## Subthreshold charge of a junctionless oxide film

**Problem.** An indium gallium zinc oxide film of thickness $t$ = 20 nm holds $N$ = 1.0 × 10¹⁸ cm⁻³ uniformly distributed, fully ionised donors. It is the body of a long junctionless transistor with two identical gates, both at $V_G$ = −0.4 V relative to the source. The temperature is $T$ = 300 K, and trap states are neglected.

Assume the following model parameters: a relative permittivity of 10 for the film, gate oxides of thickness $t_{ox}$ = 10 nm and relative permittivity 4, and a flat-band voltage $V_{FB}$ = 0.3 V. The results belong to this model film. Treat the electrons as a classical Boltzmann gas, omit holes and oxide charge, and take the limit of low drain bias, in which the electrons share the Fermi level of the source.

1. Find the threshold voltage $V_T$, at which the depletion approximation just empties the whole film.
2. Derive the mobile sheet density $n_s$ below $V_T$ and evaluate it.
3. Find the gate swing that changes $n_s$ tenfold.
4. Bound the error of the depletion approximation, and find the gate voltages at which it is guaranteed to stay within 5 %.

### 1. Potential and threshold

**Student:** If the film is fully depleted, there are no electrons. Why isn't the answer to the second part zero?

**Lecturer:** Depleted means that the electrons are too few to shape the potential. We find the potential without them, count them in that potential, and then bound the error. Put $x=0$ at the midplane, with the interfaces at $x=\pm t/2$. Let $q$ be the elementary charge, $k$ Boltzmann's constant and $\varepsilon_s$ the absolute permittivity of the film. Choose the potential $\psi$ to vanish where the electron density $n$ equals $N$. Then

$$n=N e^{q\psi/kT},\qquad \frac{d^2\psi}{dx^2}=-\frac{q}{\varepsilon_s}(N-n).$$

Symmetry gives $\psi'(0)=0$. For $n\ll N$, two integrations give

$$\psi(x)=\psi_0-\frac{qN x^2}{2\varepsilon_s},$$

where $\psi_0$ is the midplane potential.

**Student:** But I control the gates, and they don't touch the midplane.

**Lecturer:** Gauss's law connects them. The displacement is continuous at the interface and the oxide field is uniform. With the capacitance per area of one oxide, $C_{ox}=\varepsilon_{ox}/t_{ox}$, where $\varepsilon_{ox}$ is its absolute permittivity,

$$V_G-V_{FB}=\psi(t/2)+\frac{\varepsilon_s}{C_{ox}}\psi'(t/2)=\psi_0-\frac{qNt^2}{8\varepsilon_s}-\frac{qNt}{2C_{ox}}.$$

The depletion regions of the two gates just meet when $\psi_0=0$. Hence

$$V_T=V_{FB}-\frac{qNt^2}{8\varepsilon_s}-\frac{qNt}{2C_{ox}},\qquad \psi_0=V_G-V_T.$$

**Student:** The donor charge per area is $qNt$. Why does only half of it appear in the oxide term?

**Lecturer:** Each gate terminates half of the flux. Now insert the data: $qN$ = 1.60 × 10⁵ C/m³, $\varepsilon_s$ = 8.85 × 10⁻¹¹ F/m and $C_{ox}$ = 0.00354 F/m².

- The drop in the film is (1.60 × 10⁵ C/m³)(2.00 × 10⁻⁸ m)² / (8 × 8.85 × 10⁻¹¹ F/m) = 0.090 V.
- The drop in each oxide is (1.60 × 10⁵ C/m³)(2.00 × 10⁻⁸ m) / (2 × 0.00354 F/m²) = 0.452 V.

Both have the unit C/F, which is the volt. Subtracting them from $V_{FB}$ gives $V_T$ = **-0.243 V**.

### 2. Counting the electrons

**Student:** Then the density is $Ne^{q(V_G-V_T)/kT}$. I multiply by $t$ and I am done.

**Lecturer:** That is the density at the midplane, where the potential peaks. The Boltzmann factor of a parabola is a Gaussian:

$$n(x)=N e^{q(V_G-V_T)/kT}\,e^{-x^2/2L_D^2},\qquad L_D^2=\frac{\varepsilon_s kT}{q^2N}.$$

Its width parameter is the Debye length $L_D$.

**Student:** A Debye length describes screening by mobile electrons. We just removed them.

**Lecturer:** Here it arises from the donors. They fix the curvature of the potential, and $L_D$ is the distance from the midplane at which an electron's potential energy has risen by $kT/2$. Substitute $z=x/(\sqrt2L_D)$ and use $\operatorname{erf}(b)=(2/\sqrt\pi)\int_0^b e^{-z^2}dz$. The integral of $n(x)$ from $-t/2$ to $t/2$ becomes

$$\boxed{n_s=N\sqrt{2\pi}\,L_D\,\operatorname{erf}\!\left(\frac{t}{2\sqrt2\,L_D}\right)e^{q(V_G-V_T)/kT}}$$

So your $t$ must be replaced by the effective thickness

$$t_{\rm eff}=\sqrt{2\pi}\,L_D\operatorname{erf}\!\left(\frac{t}{2\sqrt2\,L_D}\right).$$

For $t\ll L_D$, the expansion $\operatorname{erf}(b)\approx2b/\sqrt\pi$ returns your $t_{\rm eff}=t$. For $t\gg L_D$, it saturates at $\sqrt{2\pi}L_D$.

**Student:** And which case is ours?

**Lecturer:** With $kT/q$ = 0.02585 V:

- $L_D^2$ = (8.85 × 10⁻¹¹ F/m)(0.02585 V) / (1.60 × 10⁵ C/m³) = 1.43 × 10⁻¹⁷ m², so $L_D$ = 3.78 nm.
- The error function has the argument 1.87 and the value 0.992, close to saturation. Thus $t_{\rm eff}$ = 9.40 nm.
- $V_G-V_T$ = -0.157 V, so the exponent is −6.08 and the exponential is 0.00229.

Therefore $n_s$ = (1.0 × 10¹⁸ cm⁻³)(9.40 × 10⁻⁷ cm)(0.00229) = **2.15 × 10⁹ cm⁻²**.

Your estimate would be too large by a factor of 2.13. The density at the interfaces is 3.0 % of that at the midplane.

### 3. The swing

**Student:** The exponent contains the whole of $V_G-V_T$. Shouldn't the oxide take a share of any change in gate voltage?

**Lecturer:** The oxide drop changes when the charge in the film changes. In the depletion approximation that charge stays at $qNt$ per area, so the parabola shifts rigidly with the gates and $t_{\rm eff}$ stays constant. The swing is

$$\frac{dV_G}{d\log_{10}n_s}=\frac{kT}{q}\ln10,$$

or **59.5 mV per decade**. The oxide enters $n_s$ through $V_T$ alone.

### 4. The error

**Student:** I still object. You dropped the electrons from Poisson's equation and then calculated them. A small error in the potential is exponentiated.

**Lecturer:** Then restore them. Define

$$\xi=\frac{x}{L_D},\quad a=\frac{t}{2L_D},\quad r=\frac{\varepsilon_s}{C_{ox}L_D},\quad w=\frac{q(V_G-V_T)}{kT}.$$

With $u=q\psi/kT$, the full equation is $u''=e^u-1$, where primes now denote derivatives in $\xi$. Write $u=w-\xi^2/2-\delta(\xi)$, so that $\delta$ is the correction to our parabola. The parabola already satisfies the gate condition, which leaves

$$\delta''=-e^u,\qquad \delta'(0)=0,\qquad \delta(a)=-r\,\delta'(a).$$

Integration gives

$$\delta(a)=r\int_0^a e^u\,d\xi,\qquad \delta(0)=\int_0^a(r+a-\xi)\,e^u\,d\xi .$$

Thus $\delta$ is positive at the interface and grows toward the midplane.

**Student:** Those integrals still contain the unknown $u$.

**Lecturer:** But $\delta>0$ implies $e^u<e^{w-\xi^2/2}$. Inserting this gives $\delta\le\delta(0)<Be^w$, with

$$B=(r+a)J-1+e^{-a^2/2},\qquad J=\int_0^a e^{-\xi^2/2}d\xi=\sqrt{\frac\pi2}\operatorname{erf}\!\left(\frac{a}{\sqrt2}\right).$$

The full density is the Gaussian times $e^{-\delta}$. The ratio $y$ of the full sheet density to the boxed one therefore obeys

$$\exp(-Be^w)<y<1.$$

Here $a$ = 2.65, $r$ = 6.61 and $J$ = 1.24, so $B$ = 10.5 and $Be^w$ = 0.0242. The full result lies between 2.10 × 10⁹ and 2.15 × 10⁹ cm⁻². The bound on its shortfall from the boxed value is **2.4 %**.

A fractional shortfall below $\eta$ is guaranteed when $Be^w\le-\ln(1-\eta)$, that is, when

$$V_G\le V_T-\frac{kT}{q}\ln\frac{B}{-\ln(1-\eta)}.$$

For $\eta$ = 5 %, the gates must be at least 138 mV below threshold, so $V_G\le$ **-0.381 V**.

**Student:** That is a sufficient condition. Perhaps the formula still works at threshold.

**Lecturer:** Use the other end of the profile. We have $\delta\ge\delta(a)=rJe^wy$, so $y\le\exp(-rJe^wy)$. At $w=0$ this limits $y$ to the root of $y=e^{-rJy}$, which is 0.197. At threshold the boxed formula therefore overestimates the charge of this film by more than a factor of four. At the given gate voltage, which is 157 mV below threshold, it meets the 5 % requirement.

Both bounds on $y$ stay close to 1 far below threshold and fall steeply as $V_G$ approaches $V_T$. They are plotted for our film, with $t$ = 20 nm, $N$ = 1.0 × 10¹⁸ cm⁻³ and $T$ = 300 K, and the full result lies between them. The lower bound, $\exp(-Be^w)$, crosses $1-\eta$ = 0.95 at $V_G$ = -0.381 V, while the upper bound, the root of $y=\exp(-rJe^wy)$, has dropped to 0.197 at threshold.

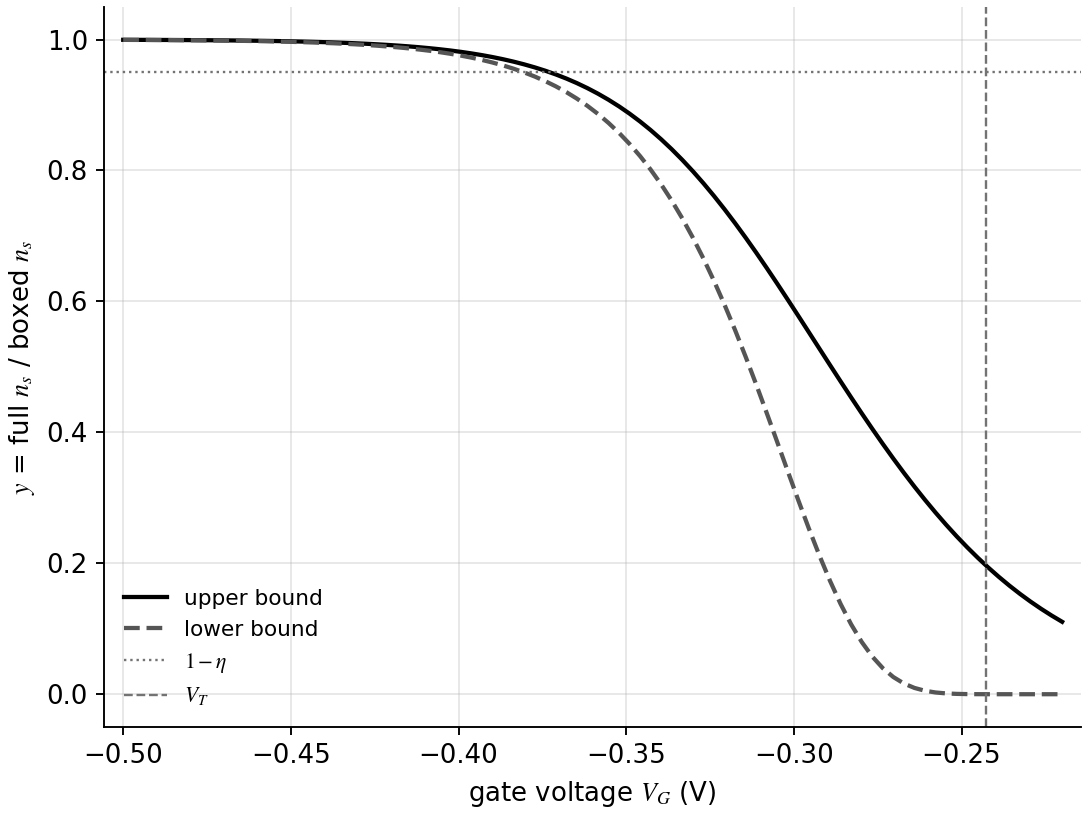

